# Free volume in a dense hard-sphere fluid: comments on the Cohen–Turnbull distribution and the Doolittle equation

**The statement under comment.** A fluid of $N$ hard spheres has a mean free volume $v_f$ per sphere. The free volume $v$ of a single cell is then distributed as

$$p(v)=\frac{\gamma}{v_f}\,e^{-\gamma v/v_f},\qquad v\ge 0,$$

and if a sphere needs a cell with $v\ge v^*$ to move on, the diffusion coefficient is

$$D=D^*\,e^{-\gamma v^*/v_f}.$$

If $v_f=v_r\,\Delta\alpha\,(T-T_0)$, with a fixed reference volume $v_r$, this becomes the Vogel–Fulcher–Tammann (VFT) law

$$D=D^*\,e^{-B/(T-T_0)},\qquad B=\frac{\gamma v^*}{v_r\,\Delta\alpha}.$$

## Comments on the symbols

**"Mean free volume $v_f$."** Let $v_s=\pi d^3/6$ be the volume of a sphere of diameter $d$, and $\phi$ the packing fraction. The volume per sphere is $v_s/\phi$. Free volume is counted from the packing fraction $\phi_0$ at which it vanishes, so the unavailable volume per sphere is $v_0=v_s/\phi_0$, and

$$v_f=v_s\left(\frac1\phi-\frac1{\phi_0}\right)=v_s\,\frac{\phi_0-\phi}{\phi\,\phi_0}.$$

The fluid considered here has $\phi=$ 0.58, and $\phi_0=$ 0.64 is an assumed parameter. This gives $v_f/v_s=$ 0.162.

**"The overlap factor $\gamma$."** Neighbouring cells can lay claim to the same piece of free volume. If a piece is claimed by $m$ cells on average, the sum of all cell volumes is $mNv_f$. With $\gamma=1/m$ the constraint reads

$$\gamma\sum_{j=1}^{N}v_j=Nv_f .$$

No sharing means $\gamma=1$, and two claimants for every piece means $\gamma=1/2$. The mean of $p(v)$ is therefore $v_f/\gamma$, and not $v_f$. Leaving $\gamma$ out of the constraint would remove it from the exponent as well. The numbers below use the assumed value $\gamma=$ 0.8.

**"The critical volume $v^*$."** Write $v^*=\kappa v_s$. The assumed value $\kappa=$ 1 means that a cell opens when its free volume equals the volume of a sphere.

## First derivation: counting the ways to share

**"The number of ways."** Divide the axis of cell volumes into classes $v_i=iw$, with $i=0,1,2,\dots$ and equal spacing $w$. If $N_i$ cells lie in class $i$, the cells can be assigned to the classes in

$$W=\frac{N!}{\prod_i N_i!}$$

ways. Cut the classes off at a large volume, so that their number is finite, and let $N\to\infty$ at fixed fractions $f_i=N_i/N$. Stirling's formula then gives

$$\frac1N\ln W\to-\sum_i f_i\ln f_i .$$

Afterwards the cutoff is removed, and last of all $w\to0$. In this order the classes are well filled before they are made narrow.

**"Maximising."** The constraints are $\sum_i f_i=1$ and $\gamma\sum_i f_iv_i=v_f$. With multipliers $\lambda$ and $\beta$, setting the derivative with respect to $f_i$ to zero gives

$$-\ln f_i-1-\lambda-\beta\gamma v_i=0,$$

so that $f_i$ falls by the same factor $x$ from each class to the next. Normalisation gives $f_i=(1-x)x^i$. The mean volume is $wx/(1-x)$, and equating it to $v_f/\gamma$ yields

$$x=\frac{1}{1+\gamma w/v_f}.$$

**"And this is a maximum."** Let $f_i'$ be any other set of fractions that obeys both constraints. Since $\ln f_i$ is linear in $v_i$, the sums $\sum f_i'\ln f_i$ and $\sum f_i\ln f_i$ are equal. Hence

$$-\sum_i f_i\ln f_i+\sum_i f_i'\ln f_i'=\sum_i f_i'\ln\frac{f_i'}{f_i}\ \ge\ 0,$$

where the last step follows from $\ln z\le z-1$ with $z=f_i/f_i'$. The stationary point is thus the global maximum under the constraints.

**"Hence the exponential density."** The density is $f_i/w$ at $v=iw$:

$$\frac{f_i}{w}=\frac{\gamma/v_f}{1+\gamma w/v_f}\left(1+\frac{\gamma w}{v_f}\right)^{-v/w}\ \xrightarrow{\,w\to0\,}\ \frac{\gamma}{v_f}\,e^{-\gamma v/v_f}.$$

**"Hence the diffusion coefficient."** Let $D(v)$ be the contribution to diffusion of a sphere whose cell has free volume $v$. The average over cells is $D=\int_0^\infty D(v)p(v)\,dv$. Take $D(v)=0$ for $v<v^*$ and $D(v)=D^*$ for $v\ge v^*$. Then

$$D=D^*\int_{v^*}^{\infty}\frac{\gamma}{v_f}e^{-\gamma v/v_f}\,dv=D^*e^{-\gamma v^*/v_f}.$$

Inserting $v_f=v_r\Delta\alpha(T-T_0)$ turns the exponent into $-B/(T-T_0)$ with $B=\gamma v^*/(v_r\Delta\alpha)$. This completes the first derivation.

**"A constant $D^*$ above the threshold."** The step can be replaced by a ramp to see what it does. Let $D(v)=D^*v/v^*$ for $v\ge v^*$, and put $X=\gamma v^*/v_f$. The same integral gives

$$D=D^*\left(1+\frac1X\right)e^{-X}.$$

The exponential stays, and the ramp adds a factor that tends to 1 as $v_f\to0$. At $\phi=$ 0.58 this factor is 1.20.

## Second derivation: cells that trade volume

This route does no counting and maximises nothing. It follows the exchange of free volume between pairs of cells and asks which distribution the exchange leaves unchanged.

**"The exchange rule."** Two cells with volumes $v_1$ and $v_2$ meet, pool their free volume and divide it again. The first receives $U(v_1+v_2)$ and the second $(1-U)(v_1+v_2)$. The share $U$ is uniform on $[0,1]$ and independent of the pooled volume. The number of cells is taken to infinity, and the volumes of two cells that meet are taken as independent. Every exchange conserves the sum of the cell volumes, so the mean keeps its value $c=v_f/\gamma$.

**"The stationary condition."** Let

$$L(s)=\int_0^\infty e^{-sv}p(v)\,dv .$$

For a fixed share $u$, the new volume $u(v_1+v_2)$ has the transform $L(su)^2$. Averaging over $u$ and demanding that the distribution is unchanged gives

$$L(s)=\int_0^1L(su)^2\,du=\frac1s\int_0^sL(t)^2\,dt .$$

Multiplying by $s$ and differentiating yields

$$L+sL'=L^2 .$$

**"Its solution."** Put $L=1/M$. Then $L'=-M'/M^2$, and multiplication by $M^2$ leaves a linear equation:

$$M-sM'=1 .$$

Its solutions are $M=1+Cs$, so $L(s)=1/(1+Cs)$. The mean is $-L'(0)=C$, hence $C=c=v_f/\gamma$. The density with this transform is

$$p(v)=\frac1c\,e^{-v/c}=\frac{\gamma}{v_f}\,e^{-\gamma v/v_f},$$

and since a Laplace transform determines its density, no other stationary density has this mean.

**"Does the exchange lead there?"** The second moment $m_2$ of the cell volume gives a partial answer. The mean of $U^2$ is $1/3$, and the mean of $(v_1+v_2)^2$ is $2m_2+2c^2$. After a round in which every cell takes part in one exchange, the new moment $m_2'$ satisfies

$$m_2'-2c^2=\tfrac13\,(2m_2+2c^2)-2c^2=\tfrac23\,(m_2-2c^2).$$

The value $2c^2$ is the second moment of the exponential density. Any initial deviation from it shrinks by the factor $2/3$ in each round.

**"From open cells to diffusion."** Let a sphere attempt to move at a mean rate $\nu$, at times that do not depend on the volume of its cell. An attempt succeeds if $v\ge v^*$, which has the probability

$$\int_{v^*}^\infty p(v)\,dv=e^{-\gamma v^*/v_f}.$$

A success displaces the sphere by a length $a$ in a random direction, independent of all earlier directions. The cross terms in the squared displacement then average to zero, and

$$\langle r^2\rangle=a^2\,\nu t\,e^{-\gamma v^*/v_f}.$$

In three dimensions $\langle r^2\rangle=6Dt$, so

$$D=\frac{\nu a^2}{6}\,e^{-\gamma v^*/v_f}.$$

This is the earlier law with $D^*=\nu a^2/6$. Successive successes may be clustered in time, because the mean number of jumps is all that enters. With $v_f=v_r\Delta\alpha(T-T_0)$ the exponent is again $-B/(T-T_0)$, with $B=\gamma v^*/(v_r\Delta\alpha)$.

## Comments on the result

**"This is the Doolittle equation."** In its form for diffusion, the Doolittle equation reads $D=D^*e^{-b\,v_0/v_f}$. Comparison gives $b=\gamma v^*/v_0=\gamma\kappa\phi_0$, which is 0.512 for the model parameters. In terms of the packing fraction,

$$\frac{D}{D^*}=\exp\left(-\gamma\kappa\,\frac{\phi\,\phi_0}{\phi_0-\phi}\right).$$

For the assumed $\gamma$, $\kappa$ and $\phi_0$ this gives:

| $\phi$ | $v_f/v_s$ | $\gamma v^*/v_f$ | $D/D^*$ |
|---|---|---|---|
| 0.56 | 0.223 | 3.58 | 0.0278 |
| 0.58 | 0.162 | 4.95 | 0.00709 |
| 0.60 | 0.104 | 7.68 | 4.62 × 10⁻⁴ |

At constant $D^*$ the slope is

$$\frac{d\ln D}{d\phi}=-\gamma\kappa\,\frac{\phi_0^2}{(\phi_0-\phi)^2},$$

which equals −91.0 at $\phi=$ 0.58.

**"Where does the temperature come from?"** Hard spheres have no energy scale. At fixed $\phi$, multiplying all velocities by one factor makes the spheres run through the same paths at a different pace. Temperature then enters through the thermal speed, so $D^*\propto\sqrt T$ at fixed $\phi$. The VFT exponential needs a volume that changes with temperature. Let a vessel impose the volume per sphere

$$v(T)=v_0+v_r\,\Delta\alpha\,(T-T_0),\qquad T>T_0 .$$

Since $v_0$ is constant for rigid spheres, $\Delta\alpha$ is the whole expansion coefficient referred to $v_r$. If the $\sqrt T$ of the thermal speed is kept in $D^*$, the quantity that follows the VFT exponential is $D/D^*$.

As an example take $v_r=v_0$, with the assumed values $\Delta\alpha=$ 5 × 10⁻⁴ $\mathrm{K^{-1}}$ and $T_0=$ 200 K. Then $B=$ 1020 K, and the fluid has $\phi=$ 0.58 at $T=$ 407 K. The exponent $B/(T-T_0)$ is 4.95, in agreement with the table.

**"Which volume multiplies $\Delta\alpha$?"** With a fixed $v_r$ the coefficient $B$ is constant. If the current volume $v$ is meant instead, the premise is $v-v_0=v\,\Delta\alpha(T-T_0)$. Put $q=\Delta\alpha(T-T_0)<1$. Solving for $v$ gives $v_f=v_0\,q/(1-q)$, and therefore

$$\frac{\gamma v^*}{v_f}=\frac{\gamma v^*}{v_0\,\Delta\alpha\,(T-T_0)}-\frac{\gamma v^*}{v_0}.$$

The VFT form survives with $B=\gamma v^*/(v_0\Delta\alpha)$, and the prefactor becomes $D^*e^{\gamma v^*/v_0}$. The extra factor is 1.67 for the model parameters. Writing the growing volume $v$ into $B$ while calling $B$ a constant would lose this factor.

**"What if the pressure is held instead?"** Suppose that the whole volume dependence of the entropy $S$ comes from the sharing counted in the first derivation, with $w$, $\gamma$ and $v_0$ fixed. For small $w$ the maximum of $\ln W$ gives

$$\frac{S}{Nk_B}=1+\ln\frac{v_f}{\gamma w}+\text{terms independent of volume}.$$

The pressure follows from $P/T=(\partial S/\partial V)_{E,N}=k_B/v_f$, so $v_f=k_BT/P$. At constant pressure this is a linear law with $T_0=0$, and

$$\frac{D}{D^*}=e^{-\gamma Pv^*/(k_BT)},$$

which is an Arrhenius factor. Within this model, a positive $T_0$ therefore has to come from the imposed expansion law, since the sharing of free volume at constant pressure does not supply it.

## What each route assumes

**Both routes** take the total free volume as conserved, $\gamma$ as the same for all cells, and motion as possible from the threshold $v^*$ upwards. Both take the linear law for $v_f(T)$ as a separate premise.

**The counting route** assumes that every assignment of cells to classes of equal width has the same weight, and that the most numerous distribution represents the fluid as $N\to\infty$. It needs no rule for the motion of free volume. Its step to $D$ assumes the same contribution $D^*$ from every open cell.

**The exchange route** assumes pairwise trades, independent partners, a uniform share and a stationary state. It needs no weights for whole configurations. Its step to $D$ assumes attempts at times independent of the cell volume, a fixed jump length and independent jump directions.

**"Equal width" and "uniform share" play the same part.** Suppose that the classes carry a weight proportional to $v$. The maximisation then gives

$$p_2(v)=\left(\frac{2\gamma}{v_f}\right)^2v\,e^{-2\gamma v/v_f},$$

which has the same mean $v_f/\gamma$. In the exchange picture this density is stationary if the share has the density $6u(1-u)$. Its transform is $L(s)=(1+cs/2)^{-2}$, and

$$\int_0^1 6u(1-u)\,L(su)^2\,du=L(s).$$

The fraction of open cells becomes

$$\int_{v^*}^\infty p_2(v)\,dv=(1+2X)\,e^{-2X},\qquad X=\frac{\gamma v^*}{v_f}.$$

The coefficient in the exponent has doubled. At $\phi=$ 0.58 the open fraction is 5.48 × 10⁻⁴, against 0.00709 for the flat weight. Conservation of free volume alone therefore does not fix the Doolittle coefficient: the flat weight in $v$, or the uniform share, is the premise that sets it to $\gamma v^*/v_0$.

Both open fractions fall ever more steeply as the fluid gets denser, and the curve for the weight proportional to $v$ drops further and further below the one for the flat weight. They are plotted on a logarithmic scale against $\phi$, with $\gamma=$ 0.8, $\kappa=$ 1 and $\phi_0=$ 0.64 held fixed, and the vertical line marks the fluid at $\phi=$ 0.58.

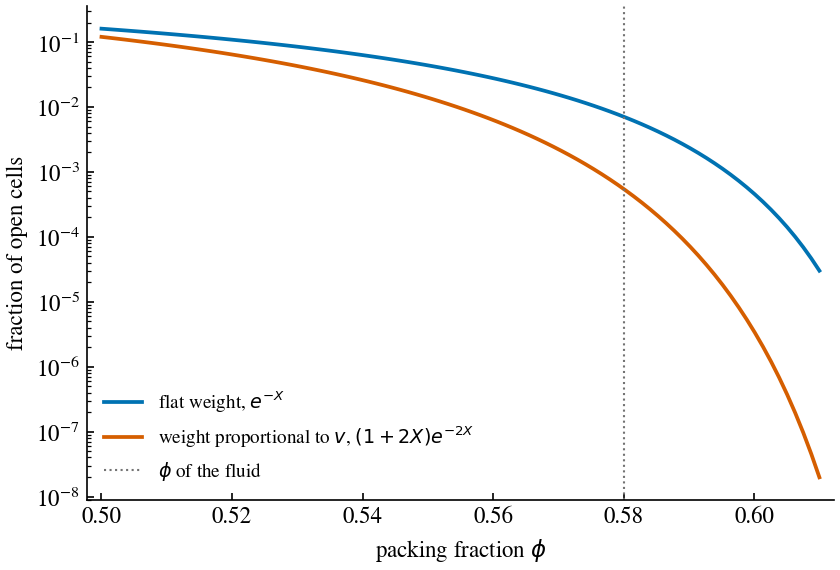

